# Warming n-CdS from 77 K: which way does the free-carrier absorption go?

**Question.** I hold the carrier density and the photon energy fixed and change the temperature alone. Does $\mathrm{Re}\,\sigma$ rise or fall, and by what factor, at photon energies below, at and above the LO-phonon energy?

## Model and conventions

I treat n-CdS as an isotropic Fröhlich model. The dielectric constants are compiled values (Rakita 2019): static $\varepsilon_s=$ 8.42, high-frequency $\varepsilon_\infty=$ 5.3. They are listed for 300 K, and I keep them at every temperature. Two parameters are assumed: an LO-phonon energy $\hbar\omega_0$ of 40 meV and a band mass $m$ of 0.2 free-electron masses. The density is $n=$ 10¹⁵ cm$^{-3}$. All results below belong to this model.

I use SI units, $e>0$, and the dimensionless variables

$$x=\frac{\omega}{\omega_0},\qquad \beta=\frac{\hbar\omega_0}{k_BT},\qquad N=\frac{1}{e^{\beta}-1}.$$

The coupling constant is

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega_0}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right),$$

which gives $\alpha=$ 0.577. I work to leading order in $\alpha$ at fixed $x>0$, with unscreened coupling and Maxwell statistics. The fugacity $n\lambda^3/2$, with $\lambda=h/\sqrt{2\pi mk_BT}$, is 0.0065 at 50 K, the coldest case below.

## The result I will use

For independent carriers the Kubo formula reads

$$\mathrm{Re}\,\sigma=\frac{ne^2(1-e^{-\beta x})}{2\hbar\omega}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle v_z(t)v_z(0)\rangle .$$

Since $m\dot v_z=F_z$, stationarity turns the velocity spectrum into the force spectrum divided by $m^2\omega^2$. To leading order the force comes from the Fröhlich coupling, $|V_q|^2=C/(\mathcal V q^2)$ with crystal volume $\mathcal V$ and $C=\frac{e^2\hbar\omega_0}{2\varepsilon_0}(1/\varepsilon_\infty-1/\varepsilon_s)$, and its time dependence is that of free carriers and free phonons.

The force brings a factor $q_z^2$, which isotropy replaces by $q^2/3$. This $q^2$ cancels the $1/q^2$ of the coupling. The sum over final states is then just a density of states, proportional to the square root of the final kinetic energy. With $\epsilon$ the initial kinetic energy in units of $\hbar\omega_0$, I define

$$M(y)=\frac{2\beta^{3/2}}{\sqrt\pi}\int_{\max(0,-y)}^{\infty}\sqrt{\epsilon(\epsilon+y)}\,e^{-\beta\epsilon}\,d\epsilon
=\sqrt{\frac{\beta}{\pi}}\,|y|\,e^{\beta y/2}K_1\!\left(\frac{\beta|y|}{2}\right),$$

where $K_1$ is the modified Bessel function of the second kind. Collecting the constants,

$$\mathrm{Re}\,\sigma=\frac{ne^2}{m\omega_0}\frac{\mathrm{Im}\,\chi}{x^3},\qquad
\mathrm{Im}\,\chi=\frac{2\alpha}{3}(1-e^{-\beta x})\big[(N+1)M(x-1)+N\,M(x+1)\big].$$

The first term emits a phonon, the second absorbs one. Inserting $M$ and $N$ gives the closed form

$$\mathrm{Im}\,\chi=\frac{2\alpha\sqrt\beta}{3\sqrt\pi}\,\frac{\sinh(\beta x/2)}{\sinh(\beta/2)}\left[|x-1|K_1\!\left(\tfrac{\beta|x-1|}{2}\right)+(x+1)K_1\!\left(\tfrac{\beta(x+1)}{2}\right)\right].$$

Two limits follow:

- For $\beta x\ll1$, with $x\ll1$ or $\beta\ll1$, the square bracket tends to a value independent of $x$. The factor $\sinh(\beta x/2)$ supplies one power of $x$, so $\mathrm{Re}\,\sigma\propto x^{-2}$, the form of a Drude tail.
- For $x\gg1$ and $\beta x\gg1$, both means tend to $\sqrt x$. Then $\mathrm{Im}\,\chi\to\frac{2\alpha}{3}\coth(\beta/2)\sqrt x$ and $\mathrm{Re}\,\sigma\propto x^{-5/2}$.

## Prediction by reasoning

At fixed $x$ and $n$, temperature enters through $\beta$ alone. I pick three photon energies and write $\beta_0$ for the value of $\beta$ at $T_0=$ 77 K, which is 6.03.

**Below the phonon energy, $x=1/2$ (20 meV).** A carrier can emit a phonon if it already has $\epsilon\ge1/2$. Shifting the integration variable gives $M(-1/2)=e^{-\beta/2}M(1/2)$, and $M(1/2)\to\sqrt{1/2}$ for $\beta\gg1$. Phonon absorption carries the smaller weight $N\approx e^{-\beta}$ in that limit. So I expect activated growth, with activation energy $\hbar\omega_0-\hbar\omega$:

$$r\approx e^{(\beta_0-\beta)/2},\qquad r=\frac{\mathrm{Re}\,\sigma(T)}{\mathrm{Re}\,\sigma(T_0)}.$$

**At the phonon energy, $x=1$ (40 meV).** After emission the carrier keeps its initial kinetic energy, and $M(0)=2/\sqrt{\pi\beta}$. The factors $(1-e^{-\beta})$ and $(N+1)$ cancel. Without phonon absorption this leaves $r\approx\sqrt{T/T_0}$.

**Above it, $x=3$ (120 meV).** Even a carrier at rest can emit. Heat now acts in two weaker ways: it adds kinetic energy, with mean $\langle\epsilon\rangle=3/(2\beta)$, and it populates phonons. Expanding the square roots to first order in $\epsilon$ and setting $1-e^{-3\beta}$ to 1, I get $r\approx E(\beta)/E(\beta_0)$ with

$$E(\beta)=(N+1)\sqrt2\left(1+\frac{3}{8\beta}\right)+2N\left(1+\frac{3}{16\beta}\right).$$

Each estimate increases with $T$. My prediction is therefore the same sign in all three cases, up on warming and down on cooling, with an exponential, a square-root and a weak response in that order.

## Calculation

The starting values of $\mathrm{Re}\,\sigma$ at 77 K are 0.308 S/m at $x=1/2$, 0.413 S/m at $x=1$ and 0.0497 S/m at $x=3$. The table lists the factor $r$, first estimated as above, then calculated from the closed form. At $x=1$ I use the limit $|x-1|K_1(\beta|x-1|/2)\to2/\beta$.

| New $T$ (K) | $x=1/2$, est. | calc. | $x=1$, est. | calc. | $x=3$, est. | calc. |
|---|---|---|---|---|---|---|
| 50 | 0.196 | 0.182 | 0.806 | 0.800 | 0.974 | 0.976 |
| 100 | 2.00 | 2.13 | 1.14 | 1.16 | 1.03 | 1.03 |
| 150 | 4.34 | 5.17 | 1.40 | 1.54 | 1.17 | 1.16 |
| 300 | 9.40 | 13.8 | 1.97 | 2.74 | 1.88 | 1.82 |

The sign is as predicted in every row, and so is the order of the three responses.

## Reading the differences

**The excess at $x=1/2$.** At 300 K the calculated factor lies above the activated estimate. I split the channels: phonon emission alone would have grown by a factor 9.23, which is below the estimate. The excess therefore needs phonon absorption, which supplies 38 % of the absorption at that temperature.

**The excess at $x=1$.** Here the closed form gives the correction to the square-root law explicitly:

$$r=\sqrt{\frac{T}{T_0}}\;\frac{1+\beta K_1(\beta)}{1+\beta_0K_1(\beta_0)}.$$

The terms $\beta K_1(\beta)$ are again phonon absorption. At 300 K the second fraction is 1.39.

**Two causes at $x=3$.** To lowest order, $E/\sqrt2\approx1+3/(8\beta)+(1+\sqrt2)N$. Cooling to 50 K changes the carrier-motion term by −0.022 and the phonon term by −0.0056, so carrier motion leads. Warming to 300 K changes them by 0.18 and 0.65, so phonon occupation leads.

**What happens to the spectrum.** At 77 K the conductivity at $x=1$ exceeds that at $x=1/2$. At 300 K the two are 4.26 S/m at $x=1/2$ and 1.13 S/m at $x=1$: the order has reversed. The unequal responses have turned a rise towards the phonon energy into a fall.

$\mathrm{Re}\,\sigma$ is plotted on a logarithmic scale against $x$ for 50 K, 77 K, 150 K and 300 K, with the density held at 10¹⁵ cm$^{-3}$. The vertical spacing of the curves gives the factor between two temperatures: it is wide at $x=1/2$, smaller at $x=1$ and smallest at $x=3$. The peak near $x=1$ in the 77 K curve is gone at 300 K, where the conductivity falls across the whole range shown.

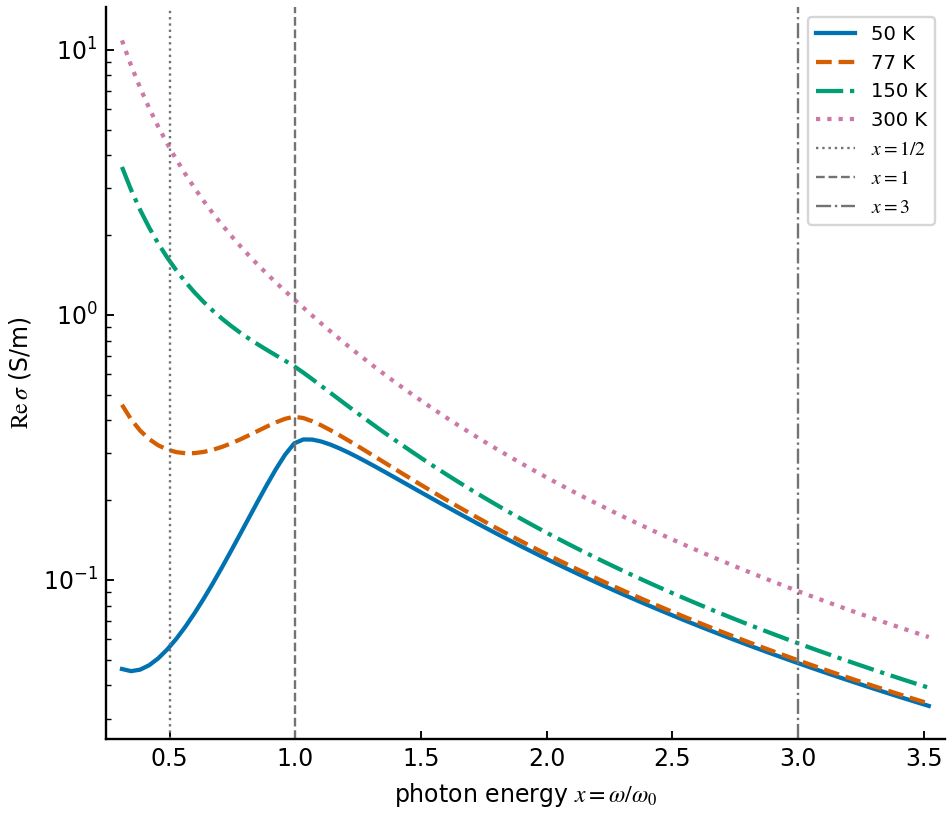

**Answer.** For the temperatures and photon energies tabulated, warming raises the absorption and cooling lowers it. The response is strongest at $x=1/2$, where the photon alone cannot pay for a phonon: emission there needs a carrier that already has the missing energy, and phonon absorption needs a thermal phonon.